Dear colleague,

A time-dependent Kohn–Sham calculation for a single bound electron contains a Hartree potential, the repulsion of the electron by its own charge cloud. I derive here what exchange and correlation must be to remove that term for one electron, and then exchange alone for two electrons that share an orbital. I finish with the shift of a model donor line, in a one-transition approximation, when the term is removed from the ground-state potential but the removal is incomplete in the response kernel.

## Premises and conventions

**Units.** The electrons are nonrelativistic, have an isotropic mass $m^\ast$ and move in a medium of constant relative permittivity $\varepsilon$. I measure lengths, energies and times in

$$a^\ast=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^\ast e^2},\qquad E^\ast=\frac{\hbar^2}{m^\ast (a^\ast)^2}=\frac{e^2}{4\pi\varepsilon_0\varepsilon a^\ast},\qquad \frac{\hbar}{E^\ast}.$$

In these effective atomic units the kinetic operator is $-\tfrac12\nabla^2$ and the repulsion of two electrons is $1/|\mathbf r-\mathbf r'|$. By a potential I mean the potential energy of an electron.

**Hamiltonian.** There are $N=1$ or $N=2$ electrons in a real, local, spin-independent potential, with no vector potential. I give the repulsion an adjustable strength $\lambda$:

$$H_\lambda(t)=\sum_{i=1}^{N}\left[-\tfrac12\nabla_i^2+v_\lambda(\mathbf r_i,t)\right]+\lambda\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}.\tag{1}$$

The physical system has $\lambda=1$ and the external potential $v(\mathbf r,t)$. At any other $\lambda$, the potential $v_\lambda$ and the initial state are chosen so that the density $n(\mathbf r,t)$ stays that of the physical system at all times. I assume that this family exists and that its potentials and states can be expanded about $\lambda=0$. The member $\lambda=0$ is the Kohn–Sham system, and I call its potential $v_s$.

**One orbital.** The Kohn–Sham state consists of one normalised orbital $\varphi$. For $N=1$ it is occupied once, with a fixed spin. For $N=2$ it is occupied twice, and the state is a spin singlet at every $\lambda$. The time-dependent Kohn–Sham equation is

$$i\,\partial_t\varphi=h\varphi,\qquad h=-\tfrac12\nabla^2+v_s(\mathbf r,t),\qquad n=N|\varphi|^2.\tag{2}$$

**Regularity.** The orbital has no nodes, so it can be written

$$\varphi=\sqrt{n/N}\;e^{iS}$$

with a real, single-valued phase $S(\mathbf r,t)$. For $N=1$ I assume the same of the wave function at every $\lambda$. All functions are smooth enough for the derivatives taken below, and the density decays fast enough for surface terms at infinity to vanish. I put no limit on the strength or the speed of the driving potential.

**Exchange and correlation.** The Hartree potential $v_H$ and the exchange-correlation potential $v_{xc}$ are defined by

$$v_s=v+v_H+v_{xc},\qquad v_H(\mathbf r,t)=\int\frac{n(\mathbf r',t)}{|\mathbf r-\mathbf r'|}\,d^3r'.\tag{3}$$

The difference $v_s-v_\lambda$ therefore runs from zero at $\lambda=0$ to $v_H+v_{xc}$ at $\lambda=1$. Its first-order coefficient $u$ defines the exchange potential, and the remainder of $v_{xc}$ defines the correlation potential:

$$v_\lambda=v_s-\lambda u+O(\lambda^2),\qquad u=v_H+v_x,\qquad v_c=v_{xc}-v_x.\tag{4}$$

Adding a function $g(t)$ of time alone to a potential multiplies the wave function by a phase and leaves the density unchanged. Every equality between potentials below holds up to such a function, and I drop it in stating the results.

## Step 1. The density fixes the potential of one orbital

Put $A=\sqrt n$. The polar form of the orbital gives

$$\frac{i\,\partial_t\varphi}{\varphi}=i\,\frac{\partial_tA}{A}-\partial_tS,$$

$$\frac{\nabla^2\varphi}{\varphi}=\frac{\nabla^2A}{A}-|\nabla S|^2+i\left(\frac{2\,\nabla A\cdot\nabla S}{A}+\nabla^2S\right).$$

Divide Eq. (2) by $\varphi$ and insert these expressions. Since $v_s$ is real, it drops out of the imaginary part, which after multiplication by $2n$ is the continuity equation

$$\partial_tn+\nabla\cdot(n\nabla S)=0.\tag{5}$$

The real part gives the potential:

$$v_s=\frac{\nabla^2\sqrt n}{2\sqrt n}-\tfrac12|\nabla S|^2-\partial_tS.\tag{6}$$

I now need a lemma. Let a real function $\sigma(\mathbf r,t)$ satisfy $\nabla\cdot(n\nabla\sigma)=0$. Multiply by $-\sigma$ and integrate by parts, with vanishing surface term:

$$0=-\int\sigma\,\nabla\cdot(n\nabla\sigma)\,d^3r=\int n\,|\nabla\sigma|^2\,d^3r.\tag{7}$$

Because $n>0$ everywhere, $\nabla\sigma$ must vanish. Hence $\sigma$ is a function of time alone.

Take two nodeless orbitals with the same density at all times. Both obey Eq. (5) with the same $n$, so the difference of their phases satisfies the condition of the lemma and depends on time alone. The first two terms of Eq. (6) are then the same for both orbitals, and the third differs by a function of time. Two such orbitals therefore move in the same potential, up to $g(t)$.

## Step 2. One electron

For $N=1$ the sum over pairs in Eq. (1) is empty. At every $\lambda$ the wave function obeys a one-electron Schrödinger equation with the potential $v_\lambda$, and by construction it has the density $n$. Step 1 then gives $v_\lambda=v_s$ for every $\lambda$.

At $\lambda=1$ this says $v=v_s$, so Eq. (3) gives $v_H+v_{xc}=0$. At first order in $\lambda$ it says $u=0$, so Eq. (4) gives $v_H+v_x=0$. Subtracting one relation from the other leaves the one-electron self-interaction condition:

$$\boxed{\,v_x(\mathbf r,t)=-v_H(\mathbf r,t),\qquad v_c(\mathbf r,t)=0\qquad(N=1).\,}\tag{8}$$

The cancellation holds at each point and at each instant. We made no expansion in the driving field, and $v_{xc}$ at time $t$ is fixed by the density at that same time.

If you prepare a state $\psi$ with nodes, Step 1 does not apply, and we need a premise about the initial orbital. Choose $\varphi=\psi$ at the initial time. Then $v_s=v$ makes the two Schrödinger equations and their initial conditions identical, so Eq. (8) reproduces the density for any time dependence. The Runge–Gross theorem makes this solution unique up to $g(t)$, provided that the potentials have Taylor expansions about the initial time and that the surface term vanishes.

An example shows why that premise is needed. Let $b$ be the distance from the $z$ axis and $\beta$ the azimuth. Let $\psi=R(b,z)\,e^{i\beta}e^{-iEt}$, with real $R$, be a stationary state of a static, axially symmetric potential $v$. Since

$$\nabla^2\!\left(Re^{i\beta}\right)=e^{i\beta}\left(\nabla^2R-\frac{R}{b^2}\right),$$

the orbital $Re^{-iEt}$ solves Eq. (2) with $v_s=v+1/(2b^2)$. It has the same density as $\psi$ but is a different initial state, and for it $v_H+v_{xc}$ equals $1/(2b^2)$ instead of zero.

## Step 3. Two electrons in one orbital

I return to nodeless orbitals and take $N=2$. The spatial wave function of a singlet is symmetric in the two positions, and I expand it as

$$\Psi_\lambda(\mathbf r,\mathbf r',t)=\varphi(\mathbf r,t)\,\varphi(\mathbf r',t)+\lambda\,\Psi^{(1)}(\mathbf r,\mathbf r',t)+O(\lambda^2).$$

Insert this expansion and Eq. (4) into the Schrödinger equation of $H_\lambda$. The terms of order zero cancel by Eq. (2). With the time arguments suppressed, the terms of first order are

$$i\,\partial_t\Psi^{(1)}=(h+h')\Psi^{(1)}+\left[\frac{1}{|\mathbf r-\mathbf r'|}-u(\mathbf r)-u(\mathbf r')\right]\varphi(\mathbf r)\varphi(\mathbf r'),\tag{9}$$

where $h'$ acts on $\mathbf r'$. Define the projection of the correction on the occupied orbital,

$$\eta(\mathbf r,t)=\int\varphi^\ast(\mathbf r',t)\,\Psi^{(1)}(\mathbf r,\mathbf r',t)\,d^3r'.$$

The density of $\Psi_\lambda$ is then

$$2\int|\Psi_\lambda|^2\,d^3r'=2|\varphi|^2+4\lambda\,\mathrm{Re}\,(\varphi^\ast\eta)+O(\lambda^2).\tag{10}$$

To find the equation of motion of $\eta$, differentiate its definition with respect to time. The derivative of $\varphi^\ast$ follows from $i\,\partial_t\varphi^\ast=-(h\varphi)^\ast$. Because $h$ is Hermitian, this contribution cancels the term with $h'$ from Eq. (9). The repulsion contributes

$$\int\frac{|\varphi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r'=\tfrac12v_H(\mathbf r),$$

since $|\varphi|^2=n/2$. With the abbreviation $\bar u(t)=\int|\varphi|^2u\,d^3r$, what remains is

$$(i\,\partial_t-h)\,\eta=\left[\tfrac12v_H-u-\bar u\right]\varphi.\tag{11}$$

Now impose the condition that the density does not depend on $\lambda$. By Eq. (10), $\varphi^\ast\eta$ must be purely imaginary. As $\varphi$ has no nodes, we may write $\eta=i\sigma\varphi$ with a real function $\sigma(\mathbf r,t)$. The product rule and Eq. (2) turn the left side of Eq. (11) into

$$(i\,\partial_t-h)(i\sigma\varphi)=-\varphi\,\partial_t\sigma+\tfrac i2\,\varphi\,\nabla^2\sigma+i\,\nabla\varphi\cdot\nabla\sigma.$$

Multiply by $2\varphi^\ast$, and use $2|\varphi|^2=n$ together with $2\varphi^\ast\nabla\varphi=\tfrac12\nabla n+i\,n\nabla S$. Equation (11) becomes

$$-n\left(\partial_t\sigma+\nabla S\cdot\nabla\sigma\right)+\tfrac i2\,\nabla\cdot(n\nabla\sigma)=n\left[\tfrac12v_H-u-\bar u\right].\tag{12}$$

The right side is real, so the imaginary part reads $\nabla\cdot(n\nabla\sigma)=0$. By the lemma of Eq. (7), $\sigma$ depends on time alone. The real part then reduces to

$$u=\tfrac12v_H+\partial_t\sigma-\bar u.$$

The last two terms form a function $g(t)$, which I drop. With $u=v_H+v_x$ we obtain

$$\boxed{\,v_x(\mathbf r,t)=-\tfrac12\,v_H(\mathbf r,t)\qquad(N=2,\ \text{singlet in one orbital}).\,}\tag{13}$$

Again the time dependence is arbitrary within the premises. Equations (8) and (13) combine into $v_H+v_x=(1-1/N)\,v_H$: exchange removes an electron's own share of the Hartree potential and leaves that of its partner, if it has one. For $N=2$ the argument stops at first order in $\lambda$, so it leaves $v_c$ undetermined.

## Step 4. The kernels and the linear response

The exchange-correlation kernel is defined by the first-order change of the potential under a change of the total density:

$$\delta v_{xc}(\mathbf r,t)=\int dt'\int d^3r'\,f_{xc}(\mathbf r,t;\mathbf r',t')\,\delta n(\mathbf r',t').$$

The exchange kernel $f_x$ is defined in the same way from $v_x$. A spin-independent perturbation preserves the particle number, the spin state and the occupation of a single Kohn–Sham orbital. Equations (8) and (13) therefore hold for the perturbed density too, and we may differentiate them. By Eq. (3), $v_H$ is linear in the density at the same time, so

$$f_{xc}=-\frac{\delta(t-t')}{|\mathbf r-\mathbf r'|}\quad(N=1),\qquad f_x=-\frac{\delta(t-t')}{2|\mathbf r-\mathbf r'|}\quad(N=2).\tag{14}$$

With the convention $f(\omega)=\int f(\tau)\,e^{i\omega\tau}d\tau$, where $\tau=t-t'$, these become

$$\boxed{\,f_{xc}(\mathbf r,\mathbf r',\omega)=-\frac{1}{|\mathbf r-\mathbf r'|}\quad(N=1),\qquad f_x(\mathbf r,\mathbf r',\omega)=-\frac{1}{2|\mathbf r-\mathbf r'|}\quad(N=2).\,}\tag{15}$$

You may add two kinds of terms to these kernels without changing any density response. A term independent of $\mathbf r'$ contributes nothing, because $\int\delta n\,d^3r'=0$ at fixed particle number. A term independent of $\mathbf r$ changes the potential by a function $g(t)$.

Both kernels are independent of frequency and have the range of the Coulomb interaction. A kernel proportional to $\delta(\mathbf r-\mathbf r')$ cannot replace them: it produces no potential outside the region where $\delta n$ is nonzero, whereas Eq. (15) produces the multipole fields of $\delta n$ there.

Now perturb a stationary ground state by a weak potential $\delta v$ of frequency $\omega$. Define the response functions of the physical and Kohn–Sham systems by $\delta n=\chi\,\delta v$ and $\delta n=\chi_s\,\delta v_s$, where a product includes integration over the shared position. Equation (3) gives

$$\delta v_s=\delta v+f_{Hxc}\,\delta n,\qquad f_{Hxc}=\frac{1}{|\mathbf r-\mathbf r'|}+f_{xc}.$$

The two systems have the same $\delta n$ for every $\delta v$, so

$$\chi=\chi_s+\chi_s\,f_{Hxc}\,\chi.\tag{16}$$

For one electron, Eq. (15) gives $f_{Hxc}=0$ and thus $\chi=\chi_s$. The excitation energies are then the differences of the Kohn–Sham orbital energies, and the line strengths are those of the Kohn–Sham transitions. For the two-electron singlet, the Hartree and exchange kernels together leave half of the Coulomb interaction in Eq. (16).

## Step 5. The effect of an incomplete cancellation

Take one electron and keep its ground-state potential at $v_s=v$, but use in the response the trial kernel

$$f_{Hxc}=\frac{\kappa}{|\mathbf r-\mathbf r'|}.$$

The value $\kappa=0$ obeys Eq. (15). The value $\kappa=1$ omits $f_{xc}$, and $\kappa=\tfrac12$ applies the two-electron exchange kernel to one electron.

As a further premise for this step, I restrict the Kohn–Sham response to one transition. It leads from the real ground orbital $\varphi_1$, of energy $\epsilon_1$, to a real orbital $\varphi_2$ that lies higher by $\omega_0$. Its transition density is $\rho=\varphi_1\varphi_2$.

Under a perturbation $\delta v_s(\mathbf r)\cos\omega t$, write $\varphi=e^{-i\epsilon_1t}\,[\varphi_1+c(t)\,\varphi_2]$. The diagonal matrix element of the perturbation in $\varphi_1$ adds a phase that does not affect the density, so I leave it out. Projecting Eq. (2) on $\varphi_2$ gives, to first order,

$$i\,\dot c=\omega_0c+U\cos\omega t,\qquad U=\int\rho\,\delta v_s\,d^3r.$$

The solution that oscillates at the driving frequency is

$$c=-\frac U2\left[\frac{e^{-i\omega t}}{\omega_0-\omega}+\frac{e^{i\omega t}}{\omega_0+\omega}\right].$$

The density changes by $\delta n=2\rho\,\mathrm{Re}\,c=q\,\rho\cos\omega t$, with the amplitude

$$q=\frac{2\omega_0U}{\omega^2-\omega_0^2}.\tag{17}$$

The matrix element $U$ contains the applied potential and the potential induced through the kernel:

$$U=U_{\rm ext}+\kappa Kq,\qquad K=\iint\frac{\rho(\mathbf r)\,\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

where $U_{\rm ext}=\int\rho\,\delta v\,d^3r$. Inserting this in Eq. (17) and solving for $q$ gives

$$q=\frac{2\omega_0U_{\rm ext}}{\omega^2-\Omega^2},\qquad \Omega=\sqrt{\omega_0^2+2\kappa\,\omega_0K}.\tag{18}$$

The calculated line lies at the pole $\Omega$. For a uniform electric field of amplitude $\mathcal E$ along $z$ we have $\delta v=\mathcal Ez$ and $U_{\rm ext}=\mathcal Ed$, with $d=\int z\rho\,d^3r$. The induced dipole has the amplitude $-qd$, so the polarisability of this transition is

$$\alpha(\omega)=\frac{2\omega_0d^2}{\Omega^2-\omega^2}.\tag{19}$$

The leftover self-interaction thus moves the line from $\omega_0$ to $\Omega$ and multiplies the static polarisability of the transition by $\omega_0^2/\Omega^2$.

## Numerical illustration: a hydrogenic phosphorus donor in silicon

I model the neutral donor as one electron in a single isotropic parabolic band, bound to a screened point charge, so that $v=-1/r$. For $\varepsilon$ I take the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute). For $m^\ast$ I take an assumed value of 0.3 free-electron masses. The numbers that follow belong to this model. Its units are $a^\ast=$ 2.06 nm and $E^\ast=$ 59.6 meV.

By Eq. (8), the Kohn–Sham orbitals are those of $-1/r$. I take the transition from $1s$ to $2p_z$, with $\theta$ the polar angle:

$$\varphi_1=\frac{e^{-r}}{\sqrt\pi},\qquad \varphi_2=\frac{r\,e^{-r/2}\cos\theta}{4\sqrt{2\pi}}.$$

Their energies are $-\tfrac12$ and $-\tfrac18$, so $\omega_0=\tfrac38$. Adding up the spherical shells of the ground-state density gives

$$v_H(r)=\frac1r\int_0^r4s^2e^{-2s}\,ds+\int_r^\infty4s\,e^{-2s}\,ds=\frac1r-\left(1+\frac1r\right)e^{-2r}.$$

The limit at the origin is $1$, so $v_{xc}=-v_H$ has a depth of 59.6 meV at the donor site. At large $r$ it tends to $-1/r$ and restores the Coulomb tail, which is absent from $v+v_H=-(1+1/r)\,e^{-2r}$.

The curve of $v_{xc}$ merges with the Coulomb potential $v$ within a few $a^\ast$ of the donor, while $v+v_H$ dies away exponentially. I plot these three potentials for the $1s$ density, with $\varepsilon=$ 11.7 and $m^\ast=$ 0.3 free-electron masses. At every distance the curves of $v+v_H$ and $v_{xc}$ add up to $v_s=v$, as Eq. (8) requires.

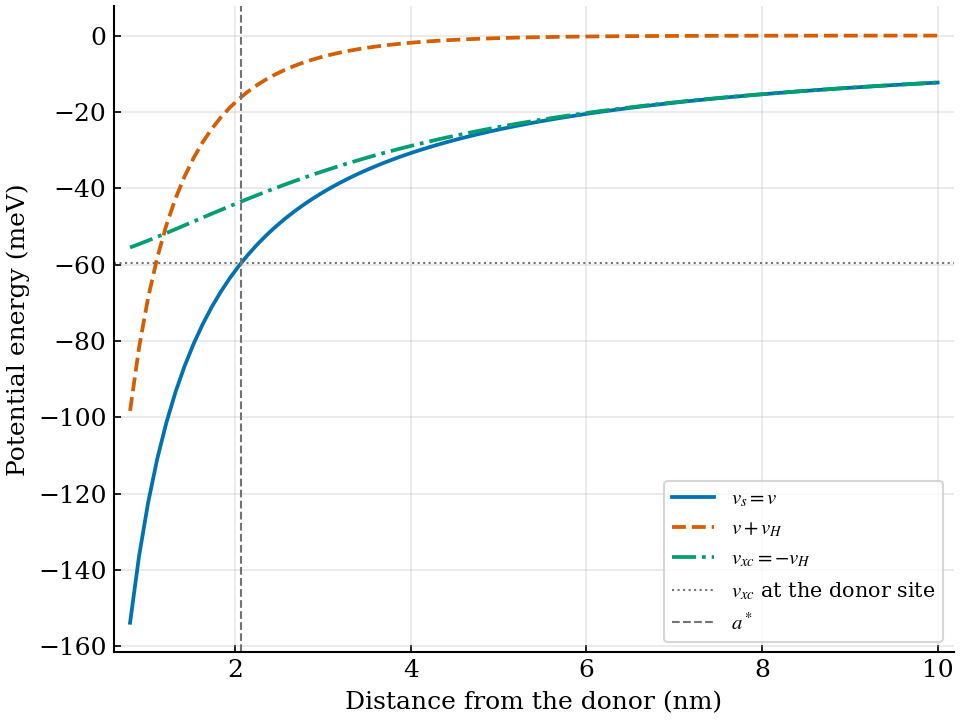

The transition density is

$$\rho=\frac{r\,e^{-3r/2}\cos\theta}{4\sqrt2\,\pi}.$$

Its angular factor selects the dipole term in the Legendre expansion of $1/|\mathbf r-\mathbf r'|$. The Coulomb potential of $\rho$ is therefore

$$V=\frac{\cos\theta}{3\sqrt2}\left[\frac1{r^2}\int_0^rs^4e^{-3s/2}\,ds+r\int_r^\infty s\,e^{-3s/2}\,ds\right].$$

With $x=3r/2$ the integrals give

$$V=\frac{d\cos\theta}{r^2}\left[1-e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^3}{8}\right)\right],\qquad d=\frac{2^7\sqrt2}{3^5}.$$

The dipole length $d$ is 1.54 nm. For $K=\int\rho V\,d^3r$, the angular integration supplies a factor $4\pi/3$ and leaves

$$K=\frac{2^9}{3^8}\int_0^\infty x\,e^{-x}\left[1-e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^3}{8}\right)\right]dx.$$

Term by term, the integral is $1-\tfrac14-\tfrac14-\tfrac3{16}-\tfrac3{32}=\tfrac7{32}$. Hence $K=$ 0.0171 in effective units, which is 1.02 meV. Equations (18) and (19) now give the following values.

| $f_{xc}$ used | $\kappa$ | Line (meV) | Shift (meV) | Static polarisability relative to $\kappa=0$ |
|---|---|---|---|---|
| One-electron kernel | $0$ | 22.36 | 0 | 1 |
| Two-electron exchange kernel | $\tfrac12$ | 22.87 | 0.50 | 0.956 |
| None | $1$ | 23.36 | 1.00 | 0.917 |

The last two rows rest on the restriction to one transition. The first row does not, because $\chi=\chi_s$ holds with all transitions included. Omitting $f_{xc}$ raises the line by 4.5 percent, a fraction independent of $m^\ast$ and $\varepsilon$ because $\omega_0$ and $K$ are pure numbers in effective units. That shift is the response of the electron to its own oscillating charge. The kernel $-1/|\mathbf r-\mathbf r'|$ removes it and returns the line of the model donor to 22.36 meV.

With best regards,
your colleague in theory